# Variance of the contact resistivity from a transfer-length fit

**Problem.** Find the relative standard deviation $\varepsilon$ of the contact resistivity $\rho_c$ fitted from $N$ gaps $d_i$, with its limits and crossovers.

**1. Model.** Ohmic, equipotential contacts of length $L_c$ span a strip of width $W$, whose sheet resistance $R_{sh}$ is the same beneath and between them. With $L_T=\sqrt{\rho_c/R_{sh}}$, the transmission-line model gives

$$R=\frac{R_{sh}}{W}\left[d+2L_T\coth\frac{L_c}{L_T}\right].$$

For $L_c\gg L_T$ we replace the coth by 1, which multiplies the extracted $\rho_c$ by $\coth^2(L_c/L_T)=1+4e^{-2L_c/L_T}+\dots$ Then $R=md+b$, with $m=R_{sh}/W$, $b=2mL_T$ and $\rho_c=Wb^2/4m$. The geometry is error-free; the readings have independent zero-mean errors of variance $\sigma^2$.

**2. Variance.** Let $\bar d$ be the mean gap and $S_{dd}=\sum(d_i-\bar d)^2=Ns^2$. Least squares gives $m=\sum(d_i-\bar d)R_i/S_{dd}$ and $b=\bar R-m\bar d$. The mean reading $\bar R$ and the slope have variances $\sigma^2/N$ and $\sigma^2/S_{dd}$, and are uncorrelated because $\sum(d_i-\bar d)=0$. To first order,

$$\frac{\delta\rho_c}{\rho_c}=\frac{2\,\delta b}{b}-\frac{\delta m}{m}=\frac1m\left[\frac{\delta\bar R}{L_T}-\left(1+\frac{\bar d}{L_T}\right)\delta m\right],$$

so

$$\boxed{\varepsilon^2=\left(\frac{\sigma W}{R_{sh}}\right)^2\left[\frac1{NL_T^2}+\frac{(1+\bar d/L_T)^2}{S_{dd}}\right]}$$

**3. Dimensional analysis.** Dividing the readings by $m$ turns the noise into a length $\ell=\sigma W/R_{sh}$. The four lengths $\ell,L_T,\bar d,s$ form three ratios. With $D^2=\bar d^2+s^2$,

$$\varepsilon=\varepsilon_0\sqrt{1+2\kappa x+x^2},\qquad \varepsilon_0=\frac{\ell}{s\sqrt N},\quad x=\frac D{L_T},\quad\kappa=\frac{\bar d}{D}.$$

Thus $\varepsilon\propto\sigma W/\sqrt N$ at fixed $R_{sh},L_T,\bar d,s$.

**4. Transfer length and gap scale.** Expand the root, and let $\lambda$ be a factor multiplying all gaps.

| Regime | $\varepsilon$ | Leading scaling |
|---|---|---|
| $L_T\ll D$ | $\varepsilon_0x\,(1+\kappa/x+\dots)$ | $(\rho_cR_{sh})^{-1/2}$, independent of $\lambda$ |
| $L_T\gg D$ | $\varepsilon_0(1+\kappa x+\dots)$ | $(\lambda R_{sh})^{-1}$, independent of $\rho_c$ |

The asymptotes cross at $L_T=D$, that is, at $\rho_\times=R_{sh}D^2$. Solving the quadratic in $x$, a target $\varepsilon\le\varepsilon_t$ with $\varepsilon_t>\varepsilon_0$ requires

$$\rho_c\ge\rho_{\min}=\frac{\rho_\times}{\left[\sqrt{(\varepsilon_t/\varepsilon_0)^2-1+\kappa^2}-\kappa\right]^2}.$$

**5. Gap spread.** With $u=(L_T+\bar d)/s$,

$$\varepsilon=\frac{\ell}{L_T\sqrt N}\sqrt{1+u^2}.$$

The root is $u\,(1+1/(2u^2)+\dots)$ for $u\gg1$, where slope noise dominates, and $1+u^2/2+\dots$ for $u\ll1$, where noise in $\bar R$ dominates. The crossover is $s=L_T+\bar d$. Positive gaps placed symmetrically about their mean have $s<\bar d$, hence $u>1$.

**6. Noise level.** With $\beta=\delta b/b$ and $\mu=\delta m/m$, the ratio of extracted to true resistivity is

$$\frac{(1+\beta)^2}{1+\mu}=1+2\beta-\mu+\frac{(\beta-\mu)^2}{1+\mu}.$$

At second order the relative bias is therefore

$$B=\langle(\beta-\mu)^2\rangle=\frac{\ell^2}{4NL_T^2}\left[1+\frac{(\bar d+2L_T)^2}{s^2}\right].$$

Comparison with step 5 gives $\varepsilon^2/4<B<\varepsilon^2$. The first-order result thus requires $\varepsilon\ll1$; the two orders become comparable at $\varepsilon\sim1$.

**7. Ni pattern on 4H-SiC.** Take 10 equally spaced gaps from 5 to 50 µm. Assume long contacts, $W=$ 100 µm, $R_{sh}=$ 200 Ω per square, $\rho_c=$ 10⁻⁵ Ω cm² and $\sigma=$ 0.2 Ω; the results belong to this model.

- The lengths are $\bar d=$ 27.5 µm, $s=$ 14.4 µm, $D=$ 31.0 µm, $L_T=$ 2.24 µm and $\ell=$ 0.100 µm.
- Hence $\varepsilon_0=$ 0.220 %, $x=$ 13.9, $\kappa=$ 0.886 and $u=$ 2.07.
- The relative standard deviation is $\varepsilon=$ **3.25 %**, and the bias is $B=$ 0.030 %.
- The crossover $\rho_\times=$ 0.00193 Ω cm² lies above $\rho_c$. The short-$L_T$ asymptote gives 3.06 %, the floor approached by scaling up all gaps; with its leading correction it gives 3.25 %.
- A target $\varepsilon_t=$ 0.1 requires $\rho_c\ge$ 9.71 × 10⁻⁷ Ω cm².

Step 4 is illustrated by plotting $\varepsilon$ against $\rho_c$ for this pattern, with $N$, $W$, $R_{sh}$ and $\sigma$ fixed and the contacts taken as long throughout. Well below $\rho_\times=$ 0.00193 Ω cm² the error falls as $\rho_c^{-1/2}$, meeting the target at $\rho_{\min}$, and well above $\rho_\times$ it levels off toward $\varepsilon_0=$ 0.220 %. Scaling all gaps by $\lambda=4$ lowers this plateau by the same factor but gains almost nothing at small $\rho_c$.

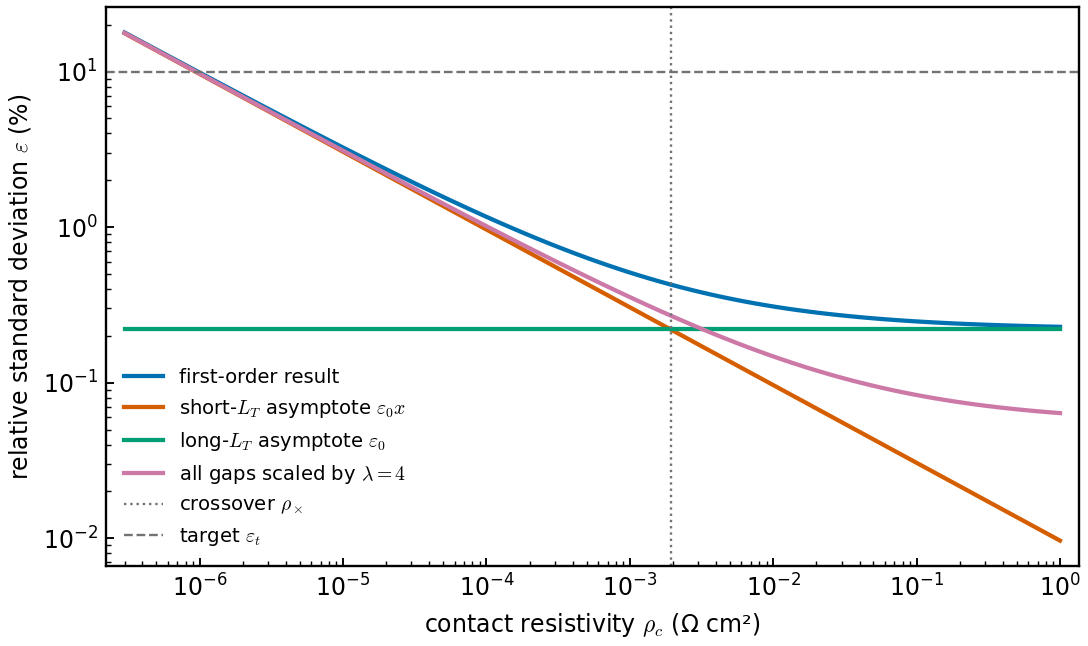

